Working notes: mobility of a two-mode β-Ga₂O₃ model at 80 K from a reading at 300 K

The attempt in section 2 is WRONG. It uses a low-temperature formula where kT is comparable with the lowest phonon energy. Sections 3 to 6 hold the symptom, the faulty line, the repair and the size of the error.

1. MODEL AND CONVENTIONS

I use SI units, with e > 0 and k the Boltzmann constant in the product kT; elsewhere k is a wave number. The band is parabolic and isotropic, with an assumed mass m = 0.28 mₑ. The electrons are nondegenerate, the field is weak, the phonons are in equilibrium, and polar-optical scattering acts alone, to lowest order in the coupling.

The two dispersionless modes have ħω₁ = 30 meV and ħω₂ = 70 meV. The dielectric constants are ε_s = 10.2 (compiled value, Gopalan 2020, along a*) and ε_∞ = 3.57 (compiled value, M. Schubert 2016, isotropic value). I assume that both can serve as isotropic constants at either temperature. Then

D = 1/ε_∞ − 1/ε_s = 0.182.

Mode 1 takes the share s of D, and mode 2 takes 1 − s. The Fröhlich couplings are

α_j = (e²/4πε₀ħ) √(m/(2ħω_j)) D_j, with D₁ = sD and D₂ = (1 − s)D.

With N_j = 1/(exp(ħω_j/kT) − 1), the low-temperature formula reads

1/μ = (2m/e) Σ_j α_j ω_j N_j, for kT ≪ every ħω_j. (A)

Two abbreviations make s explicit:

u = (e²D/2πε₀ħ) √(mω₁/(2ħ)), ρ = √(ω₂/ω₁).

They give 2α₁ω₁ = su and 2α₂ω₂ = (1 − s)ρu.

The task is to find s from the mobility at 300 K and then predict the mobility at 80 K. The reading is synthetic: the kinetic equation of section 5 generates it with an assumed share s = 0.1, for which α₁ = 0.205 and α₂ = 1.21. It is

μ(300 K) = 209 cm²/(V s).

In the attempt I treat s as unknown. All steps carry unrounded values.

2. THE ATTEMPT (WRONG)

I put the reading into (A) at 300 K:

e/(mμu) = sN₁ + (1 − s)ρN₂. (B)

Call the left side X. At this temperature N₁ = 0.456, N₂ = 0.0715 and X = 0.161. Solving for the share gives

s = (X − ρN₂)/(N₁ − ρN₂) = 0.149.

At 80 K the occupations are N₁ = 0.0131 and N₂ = 3.89 × 10⁻⁵. Formula (A) with the share just found gives

μ(80 K) = 1.68 × 10⁴ cm²/(V s). WRONG

3. THE SYMPTOM

Formula (A) contains absorption and no emission. It therefore needs the current to be carried by electrons with E < ħω₁, which cannot emit. I can count them.

In a weak field, an energy-independent relaxation time gives each energy a contribution to the current proportional to E^{3/2} exp(−E/kT). With z = ħω₁/kT, the part above the emission threshold is

p(z) = erfc(√z) + (2/√π) √z e^{−z} (1 + 2z/3).

At 300 K I find kT/ħω₁ = 0.862 and p = 0.803. Most of this weight belongs to electrons that can emit a phonon of mode 1. At 80 K the same two numbers are 0.230 and 0.121. So the premise of (A) fails at the temperature where I extracted the share.

4. THE FAULTY LINE

The faulty line is (B). Its algebra is right, but its left side comes from a mobility shaped by absorption and emission, while its right side counts absorption alone. The solution for s pushes the mismatch into the coupling of mode 1, and the prediction at 80 K inherits it.

How far does (B) move the share from its right value? The curve is the mobility that formula (A) gives at 300 K as a function of s, with the mass, phonon energies and dielectric constants of section 1 held fixed. At the right share s = 0.1 it lies above the reading, and it comes down to the reading only at s = 0.149.

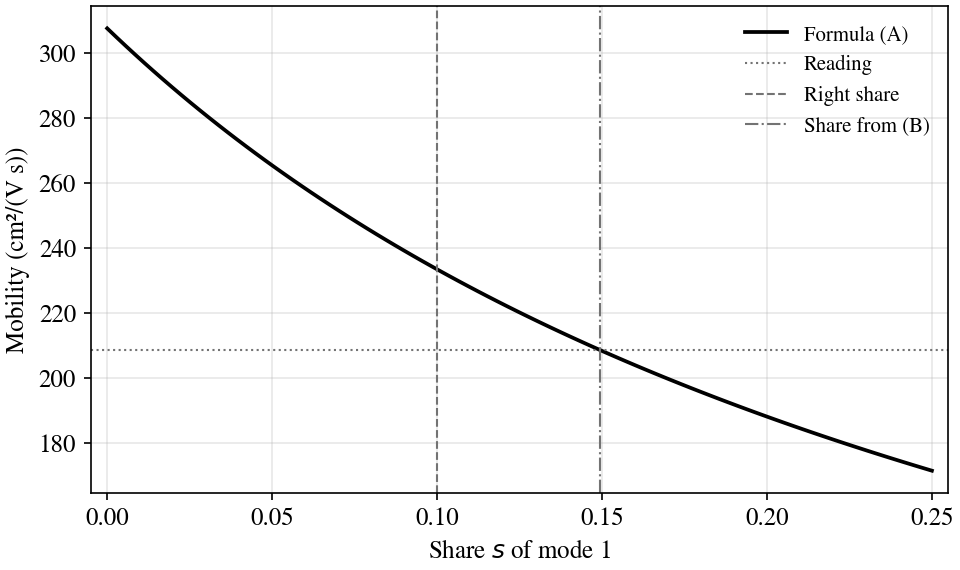

5. THE MENDED DERIVATION

5a. The kinetic equation

Let G be the force on an electron and v its velocity. I write the distribution as

f = f₀ [1 + (G·v/kT) φ(E)],

where f₀ is the Maxwell distribution and φ is a time. Detailed balance turns the incoming rates into outgoing ones, and the linearised Boltzmann equation becomes

1 = Σ_k' W(k→k') [φ(E) − (k·k'/k²) φ(E')]. (C)

The mobility is

μ = (e/m)⟨φ⟩, ⟨φ⟩ = ∫E^{3/2}e^{−E/kT}φ dE / ∫E^{3/2}e^{−E/kT} dE.

5b. The rates

The squared matrix element, without its occupation factor, is e²ħω_jD_j/(2ε₀Vq²) in a volume V. I start with absorption by an electron at rest. The sum over q becomes (V/2π²)∫q²dq, and the q² cancels. The energy delta function fixes q = k₀ = √(2mω_j/ħ) and contributes m/(ħ²k₀). The rate is

(2π/ħ)(1/2π²)(e²ħω_jD_j/2ε₀) m/(ħ²k₀) N_j = 2α_jω_jN_j.

For a moving electron, the final density of states is proportional to k', and 1/q² must be averaged over the angle between k and k'. Let r be the smaller of k/k' and k'/k, and let ℓ = artanh r. The angular average of 1/q² is ℓ/(kk'), so the absorption rate is

Γ_j(E) = 2α_jω_jN_j √(ħω_j/E) ℓ.

Emission has the same form with N_j + 1 in place of N_j, and it requires E > ħω_j. The mean cosine of the scattering angle is

c = (1 + r²)/(2r) − 1/(2ℓ).

Put S = √(EE') ℓc = ℓ(E + E')/2 − √(EE')/2. Multiplying (C) by E^{3/2} gives

E^{3/2} = Σ_j 2α_jω_j√(ħω_j) { N_j[Eℓφ(E) − Sφ(E + ħω_j)] + (N_j + 1)[Eℓφ(E) − Sφ(E − ħω_j)] }. (D)

Each bracket uses the ℓ and S of its own pair of energies, and the second bracket is absent for E < ħω_j. Equation (D) replaces (B): it keeps emission as well as the momentum that scattered electrons retain.

5c. Why (A) holds in the cold limit

As kT/ħω₁ → 0, the thermal weight moves to E ≪ ħω₁. Take mode 1 first. An electron that absorbs ħω₁ arrives at E + ħω₁, below ħω₂, and can emit only a phonon of mode 1. To leading order in N₁, (C) for the upper and the lower energy gives

φ(E + ħω₁) = (k/k') c φ(E),
Γ₁(E) φ(E) [1 − c²] = 1.

For small k the mean cosine is c = 2k/(3k'), so c² = (4/9)E/ħω₁ to leading order, and it vanishes in the limit. Γ₁ tends to 2α₁ω₁N₁. Absorption followed by emission thus erases the initial momentum, and the absorption rate sets the mobility.

An electron that absorbs ħω₂ can step down by two phonons of mode 1 and keep a finite part of its momentum. This changes the mode-2 term by a finite factor. That term is smaller than the mode-1 term by a factor proportional to N₂/N₁, which tends to 0 at fixed couplings. The ratio of the true 1/μ to the sum in (A) therefore tends to 1.

5d. Solution at both temperatures

Both phonon energies are whole multiples of the cell widths used here, so (D) links cell midpoints to cell midpoints and becomes a matrix equation. I set φ = 0 above the end of the grid.

At 300 K the cells are 5 meV wide and the grid ends at 300 meV. This solution is the reading of section 1. Cells twice as wide change it by 0.51 %.

At 80 K the cells are 2.5 meV wide and the grid ends at 120 meV. With the same share s = 0.1,

μ(80 K) = 2.81 × 10⁴ cm²/(V s).

Cells twice as wide change this by 0.043 %.

The matrix has an independent check. If φ is constant, multiplying (D) by e^{−E/kT} and integrating leaves the momentum-loss rate

ν = Σ_j 2α_jω_jN_j (2/(3√π)) z_j^{3/2} e^{z_j/2} K₁(z_j/2), z_j = ħω_j/kT,

where K₁ is a modified Bessel function. At 300 K this gives ν/u = 0.271, and the matrix gives 0.273.

6. SIZE OF THE ERROR

The results for 80 K, in cm²/(V s), are:

Kinetic equation (D), s = 0.1: 2.81 × 10⁴
Formula (A), s = 0.1: 2.47 × 10⁴
Attempt, s = 0.149: 1.68 × 10⁴

The attempt is too low by 40.2 % against the kinetic equation. Formula (A) with the right share differs from the kinetic equation by 12 %. That is its own error at kT/ħω₁ = 0.230.

The error in the share is larger than the error of the formula that caused it. At 300 K, formula (A) with the right share gives 233 cm²/(V s), which is 11.9 % above the reading. Let X_A = sN₁ + (1 − s)ρN₂ be the value of X that (A) assigns to the right share. Subtracting this from (B) gives

δs/s = [X_A / (s(N₁ − ρN₂))] (X − X_A)/X_A.

The bracket equals 4.14 at 300 K. The mode-2 term takes up part of X_A, but the whole mismatch is charged to s. The inferred share comes out too large by 49.5 %.

The mended procedure for this model uses (D) at 300 K, where emission shapes the reading. Formula (A) enters after the share is known, and at a temperature for which kT ≪ ħω₁, the lowest of the phonon energies.